## The field and energy of a straight dislocation, from the Airy function to a threading edge in GaN

A straight dislocation lies along the $z$ axis of an infinite linear elastic solid. Polar coordinates are $x=r\cos\theta$, $y=r\sin\theta$. Tensile stress is positive, and the pressure is $p=-\tfrac13(\sigma_{xx}+\sigma_{yy}+\sigma_{zz})$. The Burgers vector $\mathbf b$ is the displacement gained on one counterclockwise circuit around the line, seen with $z$ pointing towards the viewer.

Problems 1 to 5 take an isotropic solid with shear modulus $\mu$ and Poisson ratio $\nu$, $0<\nu<\tfrac12$. Its strains are
$$\varepsilon_{ij}=\frac1{2\mu}\left[\sigma_{ij}-\frac{\nu}{1+\nu}\,\sigma_{kk}\,\delta_{ij}\right],$$
with summation over repeated indices. An edge dislocation with $\mathbf b$ along $+x$ is in plane strain: $u_z=0$ and nothing depends on $z$. Setting $\varepsilon_{zz}=0$ gives $\sigma_{zz}=\nu S$ with $S=\sigma_{xx}+\sigma_{yy}$, and hence
$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu S}{2\mu},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu S}{2\mu},\qquad 2\varepsilon_{xy}=\frac{\sigma_{xy}}{\mu}.$$

### Problem 1. Stresses from the Airy function

Let $\chi=-D\,y\ln r$ with a constant $D$, and let
$$\sigma_{xx}=\frac{\partial^2\chi}{\partial y^2},\qquad \sigma_{yy}=\frac{\partial^2\chi}{\partial x^2},\qquad \sigma_{xy}=-\frac{\partial^2\chi}{\partial x\,\partial y}.$$
Show that $\chi$ is admissible for $r>0$, find the stresses, and show that the line carries no net force.

**Solution.** The three definitions satisfy $\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=0$ and $\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=0$ identically. Compatibility of the strains requires $\nabla^2\nabla^2\chi=0$. Since $\ln r$ is harmonic for $r>0$,
$$\nabla^2(y\ln r)=2\,\partial_y\ln r=\frac{2y}{r^2},$$
which is a derivative of a harmonic function and therefore harmonic. The condition holds.

The first derivatives are $\partial_x\chi=-Dxy/r^2$ and $\partial_y\chi=-D(\ln r+y^2/r^2)$. Differentiating again gives
$$\sigma_{xx}=-D\,\frac{y(3x^2+y^2)}{r^4},\qquad \sigma_{yy}=D\,\frac{y(x^2-y^2)}{r^4},\qquad \sigma_{xy}=D\,\frac{x(x^2-y^2)}{r^4}.$$
Rotation to polar components gives
$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r}.$$
The traction on a circle of radius $r$ has the components
$$t_x=\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta=-\frac{D\sin2\theta}{r},\qquad t_y=\sigma_{rr}\sin\theta+\sigma_{r\theta}\cos\theta=\frac{D\cos2\theta}{r}.$$
Both integrate to zero over the circle, so no net force acts on the line.

### Problem 2. The Burgers vector fixes $D$

Integrate the strains of Problem 1 to displacements and express $D$ through $b$.

**Solution.** The stress sum is $S=-2Dy/r^2$. The normal strains can then be arranged as
$$\varepsilon_{xx}=\frac{D}{2\mu}\left[-2(1-\nu)\frac{y}{r^2}+\frac{y(y^2-x^2)}{r^4}\right],\qquad
\varepsilon_{yy}=\frac{D}{2\mu}\left[\frac{2x^2y}{r^4}-(1-2\nu)\frac{y}{r^2}\right].$$
The integrals follow from four derivatives:
$$\partial_x\theta=-\frac{y}{r^2},\quad \partial_x\frac{xy}{r^2}=\frac{y(y^2-x^2)}{r^4},\quad \partial_y\frac{y^2}{r^2}=\frac{2x^2y}{r^4},\quad \partial_y\ln r=\frac{y}{r^2}.$$
They give
$$u_x=\frac{D}{2\mu}\left[2(1-\nu)\theta+\frac{xy}{r^2}\right]+f(y),\qquad
u_y=\frac{D}{2\mu}\left[\frac{y^2}{r^2}-(1-2\nu)\ln r\right]+g(x).$$
The bracketed parts alone yield
$$\partial_yu_x+\partial_xu_y=\frac{D}{\mu}\,\frac{x(x^2-y^2)}{r^4}=\frac{\sigma_{xy}}{\mu}.$$
Hence $f'(y)+g'(x)=0$, so $f$ and $g$ describe a rigid motion, which is set to zero.

On a counterclockwise circuit $\theta$ grows by $2\pi$, while $xy/r^2$ and $u_y$ return to their initial values. The gain in $u_x$ is $2\pi(1-\nu)D/\mu$. Equating it to $b$ gives
$$\boxed{D=\frac{\mu b}{2\pi(1-\nu)}}$$

### Problem 3. Pressure and dilatation

Find the pressure and the relative volume change around the edge dislocation. Which side is compressed?

**Solution.** With $\sigma_{zz}=\nu S$ the pressure is
$$p=-\frac{(1+\nu)S}{3}=\frac{2(1+\nu)D}{3}\,\frac{\sin\theta}{r},$$
and the value of $D$ gives
$$\boxed{p=\frac{\mu b\,(1+\nu)}{3\pi(1-\nu)}\,\frac{\sin\theta}{r}}$$
The dilatation is
$$\varepsilon_{xx}+\varepsilon_{yy}=\frac{(1-2\nu)S}{2\mu}=-\frac{(1-2\nu)\,b}{2\pi(1-\nu)}\,\frac{\sin\theta}{r}.$$
For $b>0$ the half space $y>0$ is compressed and the half space $y<0$ is dilated. On the plane $y=0$ the pressure vanishes, while the shear stress there is $\sigma_{xy}=D/x$. The average of $p$ over any circle centred on the line is zero.

### Problem 4. Energy of the edge dislocation

Compute the strain energy per unit length that this field stores between the cylinders $r=r_0$ and $r=R$.

**Solution.** The energy density is
$$w=\tfrac12\sigma_{ij}\varepsilon_{ij}=\frac1{4\mu}\left[\sigma_{ij}\sigma_{ij}-\frac{\nu}{1+\nu}\,\sigma_{kk}^2\right].$$
In plane strain $\sigma_{zz}=\nu S$ and $\sigma_{kk}=(1+\nu)S$. The terms in $S^2$ combine to $\nu^2-\nu(1+\nu)=-\nu$, so
$$w=\frac1{4\mu}\left[\sigma_{rr}^2+\sigma_{\theta\theta}^2+2\sigma_{r\theta}^2-\nu S^2\right]
=\frac{D^2}{2\mu r^2}\left(1-2\nu\sin^2\theta\right).$$
The angular integral of the bracket is $2\pi(1-\nu)$, and the radial integral of $r\,dr/r^2$ is $\ln(R/r_0)$. Therefore
$$\frac{W_{\rm edge}}{L}=\frac{\pi(1-\nu)D^2}{\mu}\ln\frac{R}{r_0}=\frac{\mu b^2}{4\pi(1-\nu)}\ln\frac{R}{r_0}.$$

### Problem 5. A line at angle $\beta$ to its Burgers vector

Let $\mathbf b$ make the angle $\beta$ with the line. Find the energy per unit length between the same cylinders.

**Solution.** Split $\mathbf b$ into a screw part $b\cos\beta$ along $z$ and an edge part $b\sin\beta$ along $x$. The screw part has the displacement $u_z=b\cos\beta\,\theta/2\pi$. It is harmonic, which is the equilibrium condition for a displacement along $z$ that depends on $x$ and $y$. Its stress is
$$\sigma_{\theta z}=\frac{\mu b\cos\beta}{2\pi r},$$
and its energy is
$$\frac{W_{\rm screw}}{L}=\int_{r_0}^{R}\frac{\sigma_{\theta z}^2}{2\mu}\,2\pi r\,dr=\frac{\mu b^2\cos^2\beta}{4\pi}\ln\frac{R}{r_0}.$$

The screw part has only the components $\sigma_{xz}$ and $\sigma_{yz}$, which vanish in the edge part. It also has no trace. The energy density therefore contains no product of the two fields, and the energies add:
$$\frac WL=\frac{\mu b^2}{4\pi}\left[\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right]\ln\frac{R}{r_0}.$$
Since $(1-\nu)\cos^2\beta+\sin^2\beta=1-\nu\cos^2\beta$,
$$\boxed{\frac WL=\frac{\mu b^2\,(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\ln\frac{R}{r_0}}$$
At fixed $b$, $r_0$ and $R$ the energy rises from the screw, $\beta=0$, to the edge, $\beta=\pi/2$, by the factor $1/(1-\nu)$.

### Problem 6. A line along the $c$ axis of a hexagonal crystal

Replace the isotropic solid by a hexagonal crystal with its $c$ axis along $z$, and leave out piezoelectric coupling. Adapt the stress, pressure and energy to a line along $c$.

**Solution.** For plane strain the elastic law is
$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy},\qquad \sigma_{yy}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy},$$
$$\sigma_{xy}=2C_{66}\varepsilon_{xy},\qquad C_{66}=\tfrac12(C_{11}-C_{12}),\qquad \sigma_{zz}=C_{13}(\varepsilon_{xx}+\varepsilon_{yy}).$$
The in-plane relations are those of an isotropic solid with Lamé constants $\lambda=C_{12}$ and $\mu=C_{66}$, because $\lambda+2\mu=C_{11}$. The corresponding Poisson ratio is
$$\nu'=\frac{\lambda}{2(\lambda+\mu)}=\frac{C_{12}}{C_{11}+C_{12}}.$$
The in-plane stresses and displacements of Problems 1 and 2 thus carry over with $\mu\to C_{66}$ and $\nu\to\nu'$. The combination $\mu/(1-\nu)$ becomes
$$K_e=\frac{C_{66}}{1-\nu'}=\frac{C_{11}^2-C_{12}^2}{2C_{11}},\qquad D=\frac{K_e b}{2\pi}.$$

The axial stress needs its own constant. Adding the first two relations gives $S=(C_{11}+C_{12})(\varepsilon_{xx}+\varepsilon_{yy})$, so $\sigma_{zz}=C_{13}S/(C_{11}+C_{12})$. With $S=-2D\sin\theta/r$,
$$p=\frac{K_e b}{3\pi}\left(1+\frac{C_{13}}{C_{11}+C_{12}}\right)\frac{\sin\theta}{r}.$$
For $C_{13}=C_{12}$ the bracket is $1+\nu'$ and the form of Problem 3 returns.

The stress $\sigma_{zz}$ does no work because $\varepsilon_{zz}=0$, so the edge energy is that of Problem 4 with $K_e$ in place of $\mu/(1-\nu)$. A screw part $b_z$ obeys $\sigma_{\theta z}=C_{44}b_z/(2\pi r)$. The hexagonal elastic law does not couple these shears to the in-plane strains, so the energies add again. With $b_\perp$ for the edge part,
$$\frac WL=\frac{K_e b_\perp^2+C_{44}b_z^2}{4\pi}\ln\frac{R}{r_0}.$$
Setting $C_{44}=C_{66}=\mu$, $b_\perp=b\sin\beta$ and $b_z=b\cos\beta$ recovers Problem 5.

### Problem 7. The threading $a$-type edge in GaN

A threading dislocation in wurtzite GaN runs along the $c$ axis with $\mathbf b=\tfrac13\langle11\bar20\rangle$, whose length is the lattice parameter $a$. Find the stress scale, the pressure at a distance of 10 nm directly on the compressed side, and the line energy. Then find the energy after a Burgers component $c$ along the line is added.

**Solution.** The Burgers vector lies in the basal plane and the line is normal to it, so $\beta=\pi/2$ and the line is a pure edge. The compiled values $C_{11}=$ 390 GPa and $C_{44}=$ 105 GPa (Oses 2018) are combined with assumed parameters of a model crystal: $C_{12}=$ 140 GPa, $C_{13}=$ 100 GPa, $a=$ 0.32 nm, $c=$ 0.52 nm, $r_0=$ 0.5 nm and $R=$ 200 nm. The results below belong to this model.

**Stress scale.** The elastic constants give $C_{66}=$ 125 GPa, $\nu'=$ 0.264 and $K_e=$ 170 GPa. With $b=a$ the field constant is $D=$ 8.65 GPa nm. On the plane $y=0$, at $x=$ 10 nm, the shear stress $D/x$ is 0.865 GPa.

**Pressure.** At $\theta=\pi/2$ and $r=$ 10 nm the formula of Problem 6 gives $p=$ 0.686 GPa. The dilatation there is
$$\varepsilon_{xx}+\varepsilon_{yy}=-\frac{2D}{(C_{11}+C_{12})\,r},$$
which equals −0.326 percent. At the mirror point $\theta=-\pi/2$ both quantities change sign. Inserting $C_{66}$ and $\nu'$ into the isotropic pressure formula of Problem 3 would give 0.729 GPa. This is larger, since the model has $C_{13}<C_{12}$.

The pressure is greatest directly on the compressed side, where $\sigma_{xy}$ vanishes, and it is zero on the plane $y=0$, where the shear stress has its largest magnitude. Both are plotted against $\theta$ on a circle of radius $r=$ 10 nm around the $a$-type edge, with the elastic constants and $b=a$ of the model crystal held fixed.

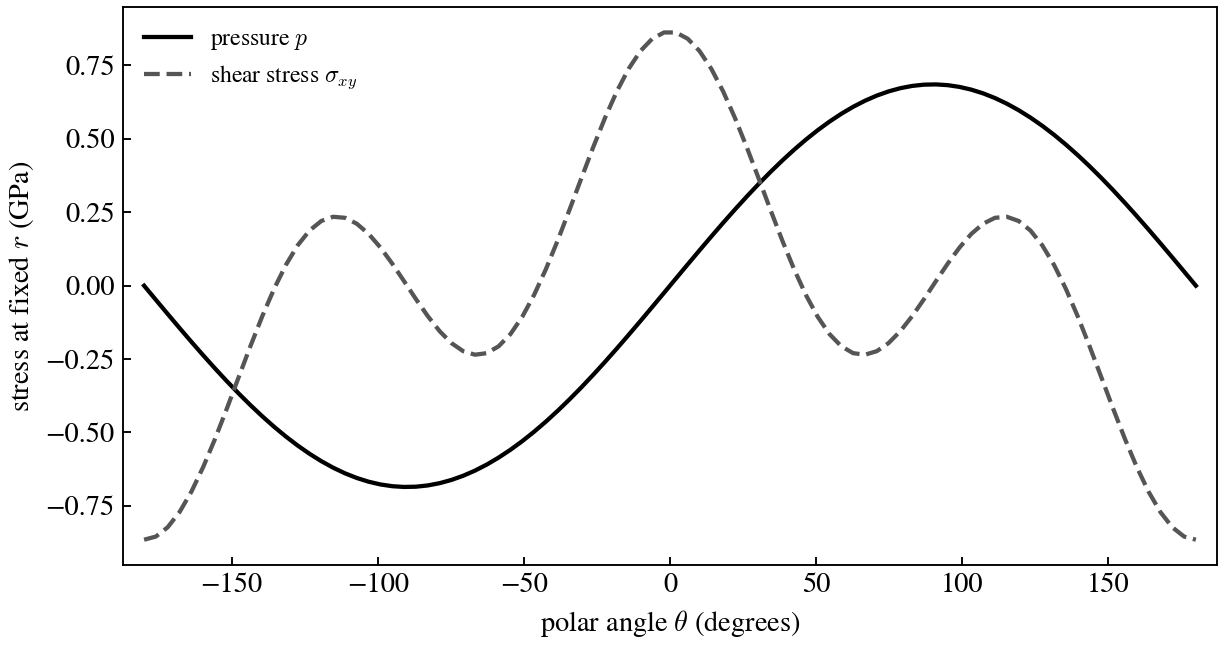

**Energy of the $a$-type edge.** With $b_\perp=a$ and $b_z=0$,
$$\frac{W_a}{L}=\frac{K_e a^2}{4\pi}\ln\frac{R}{r_0},$$
which is 51.8 eV/nm, or 26.9 eV per repeat length $c$ of the line.

**Adding a component $c$ along the line.** The Burgers vector now has $b_\perp=a$ and $b_z=c$, so $\tan\beta=a/c$ and $\beta=$ 31.6 degrees. With the same radii,
$$\frac{W_{a+c}}{L}=\frac{K_e a^2+C_{44}c^2}{4\pi}\ln\frac{R}{r_0},$$
which is 136 eV/nm. The ratio to the $a$-type edge is
$$\frac{W_{a+c}}{W_a}=1+\frac{C_{44}c^2}{K_e a^2},$$
or 2.63, independent of $r_0$ and $R$. The mixed line stores the same energy as an $a$-type edge and a $c$-type screw together, when each of these is taken alone between cylinders of the same radii.